The specific mass shift of 1s2p terms in two-electron ions

A nucleus of finite mass recoils against its electrons, so the energy levels of an ion depend on the isotope. The problems below split this dependence into a normal and a specific mass shift, derive the Hughes–Eckart formula for the specific shift of 1s2p terms, and evaluate it for the 1s2p ¹P term of Be²⁺.

Premises and notation

The ion consists of a point nucleus of charge Ze and mass M and two electrons of mass m. The Hamiltonian is nonrelativistic and contains the kinetic energies and the Coulomb interactions. Energies are kept to first order in the mass ratio λ = m/M, and a positive shift raises a level. The units are the Bohr radius a₀ = 0.05292 nm and the hartree, E_h = ħ²/(m a₀²) = e²/(4πε₀a₀) = 27.211 eV.

The configuration 1s2p has one electron in an orbital with quantum numbers n = 1, ℓ = 0 and the other in an orbital with n = 2, ℓ = 1. The total orbital angular momentum is then L = 1, denoted by the letter P. The two spins couple to a total spin of 0 (the singlet term ¹P) or 1 (the triplet term ³P). Wherever ± appears, the upper sign belongs to the singlet and the lower sign to the triplet.

The radial integrals follow from

∫₀^∞ rⁿ exp(−βr) dr = n!/βⁿ⁺¹, for β > 0 and n = 0, 1, 2, …

Problem 1. Remove the motion of the centre of mass

Write the Hamiltonian in terms of the electron positions relative to the nucleus, and identify the terms that depend on M.

Solution. Let x₁ and x₂ be the position vectors of the electrons and xₙ that of the nucleus. With the total mass M_t = M + 2m, define

R = [M xₙ + m(x₁ + x₂)]/M_t,   r₁ = x₁ − xₙ,   r₂ = x₂ − xₙ.

Let P, p₁ and p₂ be the momentum operators conjugate to R, r₁ and r₂. Each is −iħ times a gradient, so the chain rule gives the momenta of the three particles:

electron 1: p₁ + (m/M_t)P
electron 2: p₂ + (m/M_t)P
nucleus: (M/M_t)P − p₁ − p₂

Square each momentum, divide by twice the mass of the particle, and add. The electrons contribute the mixed term P·(p₁ + p₂)/M_t, and the nucleus contributes the same term with a minus sign. These cancel, leaving the kinetic energy

T = P²/(2M_t) + (p₁² + p₂²)/(2m) + (p₁ + p₂)²/(2M).

The Coulomb energy V does not depend on R, so P is conserved and we can work in the frame where it is zero. The last term of T is then the recoil energy of the nucleus. Expanding its square and introducing the reduced mass μ = mM/(m + M) gives

H = (p₁² + p₂²)/(2μ) + V + p₁·p₂/M.   (1)

The nuclear mass enters in two places. It turns m into μ, and it adds the term p₁·p₂/M, which couples the momenta of the two electrons. For an ion with one electron the same steps give the same μ and no coupling term.

Problem 2. Separate the normal and the specific shift

Find the energy of a term to first order in λ, using the energy and wave function of the ion with an infinitely heavy nucleus.

Solution. Measure lengths in units of (m/μ)a₀. Both the kinetic scale ħ²/(μ × length²) and the Coulomb scale e²/(4πε₀ × length) then equal (μ/m)E_h. From here on r is dimensionless and p = −i∇. Equation (1) becomes

H = (μ/m) E_h [H₀ + (μ/M) p₁·p₂],   (2)

H₀ = −(∇₁² + ∇₂²)/2 − Z/r₁ − Z/r₂ + 1/r₁₂,

where r₁₂ is the distance between the electrons. The operator H₀ contains no mass. Let ε be its eigenvalue for the term in question and Ψ a normalised eigenfunction.

The operator p₁·p₂ is unchanged by rotations and does not act on spin. It therefore has the same expectation value in every state of the term and does not mix these states. First-order perturbation theory adds (μ/M)K to ε, with

K = ⟨Ψ| p₁·p₂ |Ψ⟩.

Now insert μ/m = 1/(1 + λ) and μ/M = λ/(1 + λ) and keep the first order in λ:

E = E_h (ε − λε + λK).   (3)

The part −λεE_h is the normal mass shift. It multiplies every level by the same factor 1 − λ, and it raises a bound level because ε is negative. The part

ΔE = λK E_h   (4)

is the specific mass shift. Finding it means finding the pure number K.

Problem 3. Reduce K to a one-electron integral

Take as the model of Ψ a single configuration built from two different, real, normalised orbitals: a 1s orbital a, and an orbital b with n ≥ 2 and angular momentum ℓ. Find K for the singlet and the triplet, and show that it vanishes for 1sns and 1snd.

Solution. By the Pauli principle the complete wave function changes sign when the electrons are exchanged. The singlet spin function is antisymmetric and the triplet spin functions are symmetric, so the spatial part is symmetric for the singlet and antisymmetric for the triplet:

Ψ = [a(1)b(2) ± b(1)a(2)]/√[2(1 ± σ²)],   (5)

where σ = ⟨a|b⟩ is the overlap. Every value of K below belongs to this single-configuration model.

Inserting (5) into K gives four terms, each a scalar product of two one-electron matrix elements. The two direct terms are equal, and so are the two exchange terms:

K = [⟨a|p|a⟩·⟨b|p|b⟩ ± ⟨a|p|b⟩·⟨b|p|a⟩]/(1 ± σ²).

Each orbital has a definite parity and p is odd under inversion, so ⟨a|p|a⟩ = ⟨b|p|b⟩ = 0. Since p is Hermitian, ⟨a|p|b⟩ is the complex conjugate of ⟨b|p|a⟩. Hence

K = ±D²/(1 ± σ²),   with D = |⟨b|∇|a⟩|.   (6)

The orbital a is spherical, so its gradient is da/dr times the radial unit vector. The components of that vector, x/r, y/r and z/r, are spherical harmonics with ℓ = 1. Harmonics of different ℓ are orthogonal, so D = 0 unless b is a p orbital. For the wave functions (5), the specific mass shift therefore vanishes in 1sns and 1snd terms, whatever the radial shapes of the orbitals.

For a p orbital the same orthogonality gives σ = 0, and (6) becomes

K = ±D².   (7)

The sign has a mechanical meaning. In the singlet the mean of p₁·p₂ is positive: the electron momenta tend to point the same way, and the nucleus carries more recoil energy than the two electrons would give it separately. In the triplet the momenta tend to oppose each other, and the recoil energy is lower.

Problem 4. Evaluate the shift for screened hydrogenic orbitals

Give the 1s orbital an effective charge Z₁ and the 2p orbital an effective charge Z₂, both positive:

a = N_a exp(−Z₁r),   N_a = √(Z₁³/π),

b = N_b z exp(−Z₂r/2),   N_b = √(Z₂⁵/(32π)).

Calculate D and the specific mass shift.

Solution. By Problem 2 all states of the term have the same K, so the choice of a 2p orbital along z loses no generality. The x and y components of ⟨b|∇|a⟩ have integrands that are odd in x and in y, respectively, and they vanish. For the z component,

∂a/∂z = −Z₁ (z/r) a.

Write z = r cos θ and abbreviate

s = 2Z₁ + Z₂,   β = s/2,

so that the product of the two exponentials is exp(−βr). The integral of cos²θ over all directions is 4π/3. The factor z²/r and the volume element together supply r³, and so

⟨b|∂/∂z|a⟩ = −Z₁ N_a N_b (4π/3) ∫₀^∞ r³ exp(−βr) dr = −8π Z₁ N_a N_b/β⁴.

The normalisation constants give N_a N_b = Z₁^(3/2) Z₂^(5/2)/(4√2 π), and β⁴ = s⁴/16. Therefore

D = 16√2 (Z₁Z₂)^(5/2)/(2Z₁ + Z₂)⁴.   (8)

Squaring and using (7) and (4) gives the Hughes–Eckart formula:

K = ±512 (Z₁Z₂)⁵/(2Z₁ + Z₂)⁸,

ΔE = ±(m/M) × 512 (Z₁Z₂)⁵/(2Z₁ + Z₂)⁸ × E_h.   (9)

The specific shift raises the ¹P term and lowers the ³P term. Its premises are the nonrelativistic Hamiltonian (1), first order in m/M, and the wave function (5) with the two hydrogenic orbitals above.

Problem 5. Check the unscreened case by a second route

Set Z₁ = Z₂ = Z. Evaluate (9), then obtain D again from the dipole matrix element ⟨b|z|a⟩.

Solution. With equal charges the numerator of (9) contains Z¹⁰ and the denominator is (3Z)⁸, so

K = ±(2⁹/3⁸) Z² = ±0.07804 Z².   (10)

For the second route, note that a and b are now eigenfunctions of one and the same operator, H₁ = −∇²/2 − Z/r, with eigenvalues −Z²/2 and −Z²/8. Its commutator with z is H₁z − zH₁ = −∂/∂z. Taking the matrix element between b and a gives

−⟨b|∂/∂z|a⟩ = (3Z²/8) ⟨b|z|a⟩.

With β = 3Z/2 the dipole element is

⟨b|z|a⟩ = N_a N_b (4π/3) × 4!/β⁵ = 2⁷√2/(3⁵ Z).

Multiplying by 3Z²/8 yields D = 2⁴√2 Z/3⁴, whose square is 2⁹Z²/3⁸. This agrees with (10).

Problem 6. Find the energy as a function of the two charges

Formula (9) needs values of Z₁ and Z₂. We fix them by the variational method, that is, by minimising the expectation value of H₀ in the state (5), and we use that minimum for ε. As the first step, calculate this expectation value for arbitrary Z₁ and Z₂.

Solution. The 1s orbital has kinetic energy Z₁²/2 and mean inverse radius Z₁. The 2p orbital has kinetic energy Z₂²/8 and mean inverse radius Z₂/4. Since the orbitals are orthogonal,

ε = Z₁²/2 − ZZ₁ + Z₂²/8 − ZZ₂/4 + J ± X.

Here J is the repulsion between the charge clouds a² and b². The exchange integral X is the Coulomb integral of the product ab with itself. To evaluate both, use the radial functions

f(r) = 2 Z₁^(3/2) r exp(−Z₁r),   g(r) = Z₂^(5/2) r² exp(−Z₂r/2)/√24,

whose squares are the radial probability densities of a and b.

By Gauss's law, the potential of the spherical 1s cloud is

φ(r) = (1/r) ∫₀^r f(y)² dy + ∫_r^∞ f(y)² dy/y = 1/r − (Z₁ + 1/r) exp(−2Z₁r).

Averaging it over the 2p density gives

J = ∫₀^∞ g² φ dr = Z₂/4 − (Z₂⁵/24)(24Z₁/s⁵ + 6/s⁴) = Z₂/4 − Z₂⁵(6Z₁ + Z₂)/(4s⁵).

The product ab varies with direction as cos θ, so it selects the dipole term in the multipole expansion of 1/r₁₂. The angular integrals give a factor 1/3, and the radial weight is the smaller radius divided by the square of the larger. The radial product is fg = C r³ exp(−βr), with C² = Z₁³Z₂⁵/6. The two orderings of the radii contribute equally, so

X = (2C²/3) ∫₀^∞ r⁴ exp(−βr) [∫_r^∞ y exp(−βy) dy] dr.

The inner integral is (r/β + 1/β²) exp(−βr). The outer integral is then 21/(8β⁷), and

X = 112 Z₁³Z₂⁵/(3s⁷).

Collecting the pieces,

ε = Z₁²/2 − ZZ₁ + Z₂²/8 − (Z − 1)Z₂/4 − Z₂⁵(6Z₁ + Z₂)/(4s⁵) ± 112 Z₁³Z₂⁵/(3s⁷).   (11)

The first four terms, taken alone, have their minimum at Z₁ = Z and Z₂ = Z − 1. We call this complete screening: the inner electron sees the bare nucleus, and the outer electron sees the nucleus less one unit of charge. The fifth term accounts for the penetration of the 2p electron into the 1s cloud, and the sixth distinguishes the singlet from the triplet.

Problem 7. Minimise the energy and take the limit of large Z

Reduce the minimisation of (11) to a search in one variable. Show that the optimised charges lead to (10) as Z grows.

Solution. Introduce the ratio t = Z₂/Z₁. At fixed t the kinetic energy is quadratic in Z₁ and every Coulomb term is linear in Z₁, so (11) takes the form

ε = γ(t) Z₁² − B(t) Z₁,

γ(t) = 1/2 + t²/8,

B(t) = Z + (Z − 1)t/4 − w(t),

w(t) = −t⁵(6 + t)/[4(2 + t)⁵] ± 112 t⁵/[3(2 + t)⁷].

For positive B, the minimum of this parabola in Z₁ lies at

Z₁ = B/(2γ),   Z₂ = tZ₁,   ε = −B²/(4γ).   (12)

What remains is to find the t that minimises −B²/(4γ). Because w contains the sign ±, the singlet and the triplet each have their own optimum.

The function w does not depend on Z. For large Z, therefore, B/Z tends to 1 + t/4, and

ε/Z² → −(1 + t/4)²/(2 + t²/2).

The derivative of the right side is (1 + t/4)(t − 1)/(2 + t²/2)². It is negative for 0 < t < 1 and positive for t > 1, so the minimum is at t = 1. There 2γ = 5/4 and B/Z → 5/4, which makes both Z₁/Z and Z₂/Z tend to 1. The specific mass shift thus has the asymptotic form

ΔE ≈ ±(2⁹/3⁸) Z² (m/M) E_h   for Z → ∞.   (13)

Problem 8. The specific mass shift of Be²⁺ 1s2p ¹P

Beryllium has Z = 4, so Be²⁺ has two electrons. The atomic mass of ⁹Be is given as 9.0122 amu; take the nuclear mass to be the atomic mass less four electron masses. Find the effective charges, K and the specific mass shift of the ¹P term, and compare with the ³P term.

Solution. A numerical minimisation of −B²/(4γ) over t, followed by (12) and (9), gives these values.

Singlet ¹P: t = 0.7310, Z₁ = 4.008, Z₂ = 2.930, ε = −9.1061, K = +0.555

Triplet ³P: t = 0.8050, Z₁ = 3.973, Z₂ = 3.198, ε = −9.1696, K = −0.713

In the singlet Z₂ lies below the value Z − 1 of complete screening, and in the triplet it lies above. The 2p orbital, whose size is proportional to 1/Z₂, is therefore more compact in the triplet. The two values of K are opposite in sign and unequal in size, the triplet having the larger magnitude.

The mass ratio for ⁹Be is λ₉ = 6.089 × 10⁻⁵. By (4), the specific mass shift of the ¹P term is

ΔE = λ₉ K E_h = +0.919 meV,

or ΔE/h = +222 GHz as a frequency, with h the Planck constant. The ³P term moves by −1.18 meV, or −286 GHz. The specific shift thus widens the gap between the two terms by 2.10 meV.

The choice of charges matters at this Z. Complete screening, Z₁ = Z and Z₂ = Z − 1, gives K = 0.594 for the singlet. The unscreened form (10) gives K = 1.25, more than twice the optimised value.

How strongly does the specific shift depend on the screening of the 2p electron? The plot shows K from (9) against Z₂ with Z₁ held at Z = 4: the singlet and triplet curves are mirror images, and |K| grows from 0.594 at complete screening to 1.25 with no screening. The optimised values, marked as points, lie almost on these curves because their Z₁ is close to Z, so the triplet owes its larger |K| mainly to its larger Z₂, 3.198 against 2.930 in the singlet.

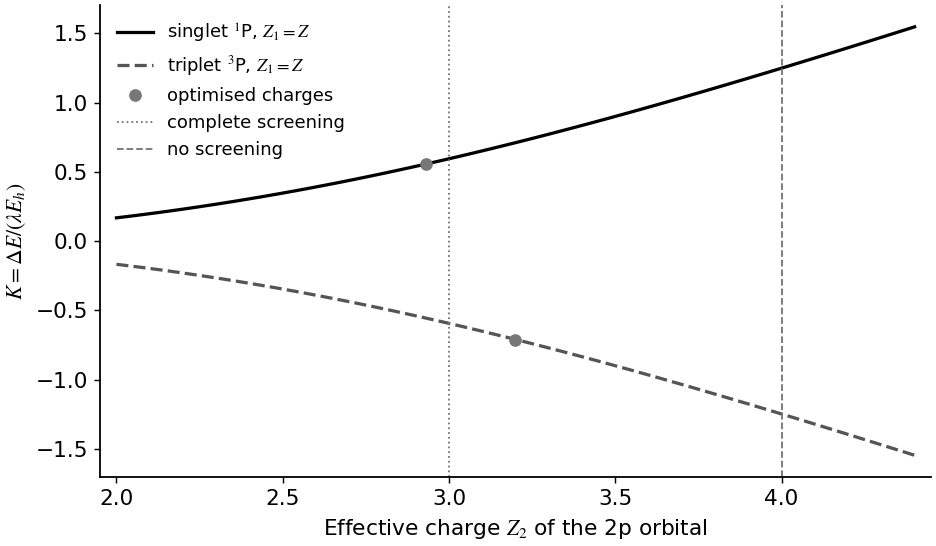

Problem 9. The isotope shift between ⁹Be²⁺ and ¹⁰Be²⁺

The atomic mass of ¹⁰Be is given as 10.0135 amu. Let W be the energy needed to ionise the 1s2p ¹P term, leaving Be³⁺ in its 1s ground state. Find the isotope shift δW = W(¹⁰Be) − W(⁹Be), defined as heavier minus lighter, and split it into its normal and specific parts.

Solution. The final ion has one electron, so by Problem 1 it has no coupling term and no specific shift. Its energy to first order in λ is −(Z²/2)(1 − λ)E_h. Subtract the energy (3) of the two-electron term and write η = −Z²/2 − ε for the binding energy, in hartree, with an infinitely heavy nucleus:

W = E_h [η − λ(η + K)].

Neither η nor K depends on the nuclear mass. The difference between the isotopes is therefore

δW = (λ₉ − λ₁₀)(η + K) E_h,   (14)

in which η gives the normal part and K the specific part.

The nuclear mass of ¹⁰Be, formed as in Problem 8, gives λ₁₀ = 5.480 × 10⁻⁵. Then λ₉ − λ₁₀ = 6.09 × 10⁻⁶, and the common frequency factor is (λ₉ − λ₁₀)E_h/h = 40.1 GHz.

For the ¹P term the model gives η = 1.106, a binding energy of 30.1 eV. For the ³P term it gives η = 1.170. Equation (14) yields the following shifts δW/h of the ionisation threshold.

Singlet ¹P: normal part +44.3 GHz, specific part +22.2 GHz, total +66.5 GHz

Triplet ³P: normal part +46.9 GHz, specific part -28.6 GHz, total +18.3 GHz

In the triplet the specific part cancels some of the normal part. In the singlet the two add, because both recoil effects weaken the binding and both are smaller for the heavier nucleus. Within the single-configuration model, the 1s2p ¹P term is bound more strongly in ¹⁰Be²⁺ than in ⁹Be²⁺ by 0.275 meV, or 66.5 GHz, and the Hughes–Eckart shift supplies 33 % of this difference.